# How far does a small radius shift a dissolution potential?

A metal particle M stands in an electrolyte that holds its ions $\mathrm{M}^{z+}$. This guide finds how the equilibrium potential and the equilibrium ion concentration scale with particle size, and applies the result to a model gold particle 2 nm across. Pause at each **Predict** before reading on.

## 1. Conventions and premises

- The electrode reaction is $\mathrm{M}^{z+}+z\,e^-\rightleftharpoons \mathrm{M}$. The potential $U$ is measured against a fixed reference electrode, and a higher $U$ favours dissolution.
- Subscript b marks the bulk metal, and $\Delta$ means particle minus bulk at the same temperature $T$.
- The facets $i$ have areas $A_i$ and interfacial free energies $\gamma_i$ that do not depend on size, potential or temperature. Edges and corners carry no extra energy.
- The particle has its equilibrium (Wulff) shape, with volume $V$ and total area $A$. The molar volume $V_m$ is constant.
- The mean surface energy and the radius are defined by

$$\bar\gamma=\frac{\sum_i\gamma_iA_i}{A},\qquad r=3\,\frac{V}{A}.$$

For a sphere, $r$ is the ordinary radius. The quoted particle size is taken as $2r$.

## 2. What dimensions can tell

**Predict.** The excess chemical potential $\Delta\mu$ depends on $\bar\gamma$, $V_m$ and $r$. Which power of $r$ can appear?

The four quantities involve three independent dimensions: energy, length and amount of substance. They form one dimensionless group, so for a fixed shape

$$\frac{\Delta\mu\,r}{\bar\gamma V_m}=C .$$

The excess must therefore fall as $1/r$. Dimensions leave the number $C$ open.

**Predict.** Does $C$ depend on the facets of the Wulff shape?

Wulff's theorem puts each facet at a distance $h_i=s\gamma_i$ from the centre, with one common scale $s$. Cutting the solid into pyramids gives

$$V=\tfrac13\sum_i h_iA_i=\tfrac{s}{3}E_s,\qquad E_s=\sum_i\gamma_iA_i .$$

Growth at fixed shape makes $E_s\propto s^2$ and $V\propto s^3$. Hence

$$\frac{dE_s}{dV}=\frac23\,\frac{E_s}{V}=\frac{2\bar\gamma}{r},\qquad \boxed{\Delta\mu=\frac{2\bar\gamma V_m}{r}} .$$

So $C=2$ for every Wulff shape, provided $r$ is the radius defined in Section 1.

## 3. From chemical potential to potential and concentration

Electrons at potential $U$ contribute $-zFU$ per mole of metal, and the ions contribute $RT\ln a$, where $a$ is their activity. Subtracting the bulk equilibrium from that of the particle gives

$$\Delta\mu=RT\ln\frac{a}{a_b}-zF(U-U_b).$$

**Predict.** Hold the ion activity fixed. Does the potential rise or fall?

It falls:

$$\Delta U=-\frac{2\bar\gamma V_m}{zFr}.$$

Now hold the potential fixed instead, and let the activity coefficient stay the same. The concentration ratio is

$$S=\frac{c}{c_b}=\exp\!\left(\frac{2\bar\gamma V_m}{rRT}\right).$$

These are two alternative responses to one excess. Both follow from a capillary length $\ell$ and a ratio $x$:

$$\ell=\frac{2\bar\gamma V_m}{RT},\qquad x=\frac{\ell}{r},\qquad \Delta U=-\frac{RT}{zF}x,\qquad S=e^x .$$

## 4. The model gold particle

The model has {111} and {100} facets with assumed energies $\gamma_{111}$ = 1.3 J/m² and $\gamma_{100}$ = 1.5 J/m². The molar volume is assumed to be 10 cm³/mol and the ion charge number is assumed to be $z$ = 3. The temperature is 298.15 K.

The Wulff shape is an octahedron with its six corners cut off. Let $a_o=\sqrt3\,h_{111}$ be the distance from the centre to an uncut corner, and $d=a_o-h_{100}$ the depth of each cut. For $0<d<a_o/2$,

$$V=\tfrac43a_o^3-4d^3,\qquad A_{111}=4\sqrt3\,(a_o^2-3d^2),\qquad A_{100}=12d^2 .$$

The assumed energies satisfy this condition. They give $\bar\gamma$ = 1.34 J/m², and with $r$ = 1.0 nm:

- $\Delta\mu$ = 26.9 kJ/mol
- $\ell$ = 10.9 nm and $x$ = 10.9
- $\Delta U$ = −92.9 mV
- $S$ = 5.2 × 10⁴

**Predict.** Suppose the quoted size were the diameter of a sphere of equal volume. Would the shift be larger or smaller?

Let $R_V$ be the radius of that sphere. A sphere has the least area for its volume, so $\chi=R_V/r>1$ for the faceted shape, and $\Delta\mu=2\bar\gamma V_m\chi/R_V$. Here $\chi$ = 1.10, and the shift would be −102 mV.

## 5. Large and small radius

**Predict.** The potential shift is a pure power law in $r$. Is the concentration excess $S-1$ one as well?

It is one in the limit of large radius. For $r\gg\ell$,

$$S-1=x\left(1+\frac{x}{2}+\dots\right),$$

so the excess falls as $1/r$, with leading relative correction $\ell/(2r)$. For $r\ll\ell$,

$$S-1=e^{x}\left(1-e^{-x}\right),$$

so the excess is exponential and its relative correction is $-e^{-\ell/r}$.

The crossover is at $r=\ell$, where the shift equals $-RT/(zF)$. The concentration has doubled at $r=\ell/\ln2$ = 15.7 nm. To leading order, the linear law is low by one tenth of its own value at $r=5\ell$ = 54.3 nm.

The concentration excess $S-1$ at fixed potential is plotted against the radius $r$ on logarithmic axes, together with the linear law, for $\bar\gamma$ = 1.34 J/m², $V_m$ = 10 cm³/mol and $T$ = 298.15 K. The two curves draw together at large radius, while below $r=\ell$ the full excess climbs ever more steeply away from the straight line.

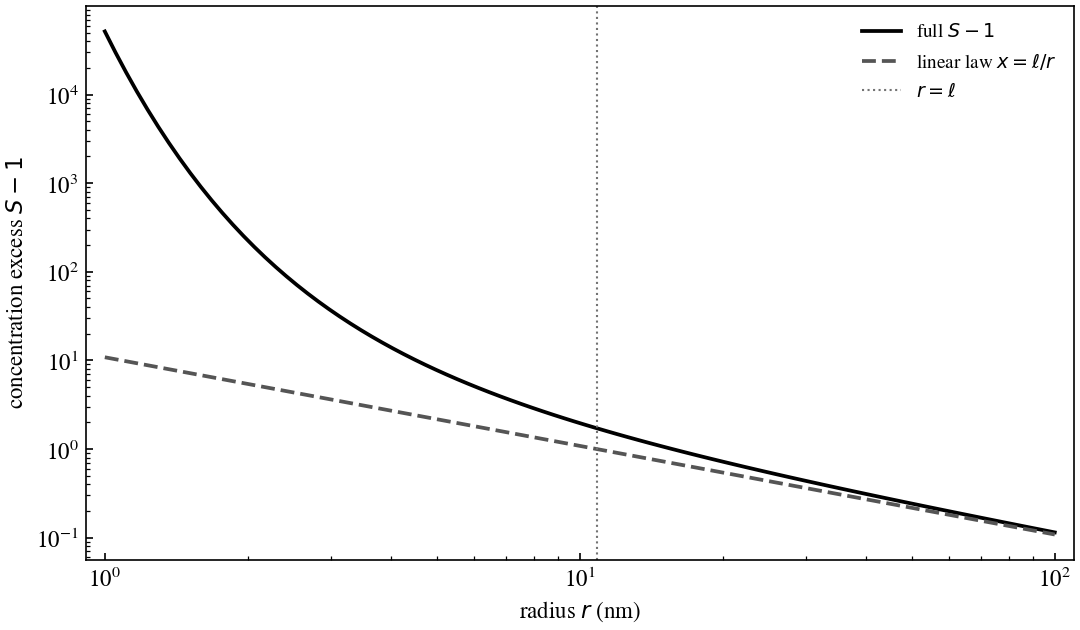

| $2r$ (nm) | $\Delta U$ (mV) | linear law $x$ | full $S-1$ |
|---|---|---|---|
| 2 | −92.9 | 10.9 | 5.16 × 10⁴ |
| 10 | −18.6 | 2.17 | 7.76 |
| 50 | −3.72 | 0.434 | 0.543 |
| 200 | −0.929 | 0.109 | 0.115 |

The crossover size $2\ell$ lies between the second and third rows.

## 6. The other parameters

**Predict.** Raise $T$ at fixed $r$, $\bar\gamma$ and $V_m$. What happens to $\Delta U$?

Nothing: $RT$ cancels. The concentration ratio does change, because $\ln S\propto1/T$. The next table varies one parameter while the others keep their values from Section 4. Its crossovers are formal values of the model at $x=1$.

| Parameter | Crossover | $S-1$ far below it | $S-1$ far above it |
|---|---|---|---|
| $\bar\gamma$ | 0.124 J/m² | $x(1+x/2)$, $x\propto\bar\gamma$ | $e^x(1-e^{-x})$ |
| $V_m$ | 0.922 cm³/mol | $x(1+x/2)$, $x\propto V_m$ | $e^x(1-e^{-x})$ |
| $T$ | 3240 K | $e^x(1-e^{-x})$, $x\propto1/T$ | $x(1+x/2)$ |

The shift $\Delta U$ is linear in $\bar\gamma$ and in $V_m$ on both sides of these crossovers.

The charge number behaves differently. It drops out of $S$, while $\Delta U\propto1/z$. The shift exceeds $RT/F$ in magnitude for $z<x$ and is smaller for $z>x$. The assumed $z$ lies on the first side. With $z=1$ the same particle would shift by −279 mV.

## 7. Corrections at small radius

### Elastic compression

**Predict.** Surface stress squeezes the particle. Does the relaxation raise or lower $\Delta\mu$?

Let $f$ be an isotropic surface stress, $K$ the bulk modulus and $\varepsilon$ a uniform linear strain. Linear elasticity is assumed, $f$ is constant, and $r$, $A$ and $V$ refer to the unstrained particle. The strain-dependent energy is

$$E(\varepsilon)=2f\varepsilon A+\tfrac92K\varepsilon^2V .$$

With $V=rA/3$, its minimum lies at

$$\varepsilon=-\frac{2f}{3Kr},\qquad E_{\min}=-\frac{2f^2A}{3Kr}.$$

Since $A\propto r^2$, this energy grows as $r$. Differentiating with respect to $V$ and multiplying by $V_m$ adds $-2f^2V_m/(3Kr^2)$ to the excess, so

$$\Delta\mu=\frac{2\bar\gamma V_m}{r}\left(1-\frac{\ell_e}{r}\right),\qquad \ell_e=\frac{f^2}{3\bar\gamma K}.$$

Relaxation lowers the excess. For a cubic crystal $K=(C_{11}+2C_{12})/3$. The compiled room-temperature constants of gold listed by Blaschke, $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa, give $K$ = 173 GPa. With an assumed $f$ = 3 N/m, $\ell_e$ = 0.0129 nm.

The potential shift becomes −91.7 mV, a relative change of −1.29 percent. The concentration ratio is multiplied by $\exp(-\ell\ell_e/r^2)$ = 0.869. The exponential thus amplifies the correction. That factor reaches $1/e$ at the geometric mean $r=\sqrt{\ell\ell_e}$ = 0.374 nm.

### Whole atoms

The derivative treats the amount of metal as continuous. Removing one whole atom from $N$ atoms at fixed shape releases a surface energy proportional to

$$N^{2/3}-(N-1)^{2/3}=\frac{2}{3}N^{-1/3}\left(1+\frac{1}{6N}+\dots\right).$$

**Predict.** Which correction grows faster as $r$ shrinks?

The atomic one does: $1/(6N)\propto r^{-3}$, against $\ell_e/r$. The model particle has $N$ = 335 from its volume, so $1/(6N)$ = 5.0 × 10⁻⁴, smaller than the elastic term. The two magnitudes would meet at $r$ = 0.196 nm. This is less than the length $(V_m/N_A)^{1/3}$ = 0.255 nm associated with one atom.

## 8. First atom or whole particle?

**Predict.** Divide the total surface energy by the amount of metal. Do you recover $2\bar\gamma V_m/r$?

No. The average is

$$\frac{\bar\gamma A\,V_m}{V}=\frac{3\bar\gamma V_m}{r},$$

because the excess per mole rises as the particle shrinks. This gives two threshold potentials at fixed ion activity, here without the corrections of Section 7:

$$U_1=U_b-\frac{2\bar\gamma V_m}{zFr},\qquad U_2=U_b-\frac{3\bar\gamma V_m}{zFr}.$$

Above $U_2$, the fully dissolved state has the lower free energy. Above $U_1$, the first step of shrinking is already downhill. To see what lies between, write the free energy relative to full dissolution:

$$\Omega(r)=\bar\gamma A-\frac{zF(U_b-U)}{V_m}V .$$

For $U<U_b$ it has a maximum at

$$r^*=\frac{2\bar\gamma V_m}{zF(U_b-U)}$$

and returns to zero at $3r^*/2$. A particle with $r^*<r<3r^*/2$ can lower its free energy by dissolving completely, but must first climb to the maximum. For the model particle this window runs from $U-U_b$ = −139 mV to −92.9 mV.

**Last prediction.** Hold the potential at $U_1$ and remove a little metal. Does the particle return to its old size?

It does not. At $U_1$ the particle sits at $r=r^*$, the maximum of $\Omega$. A smaller radius lowers the equilibrium potential further, so the fixed potential now drives further dissolution.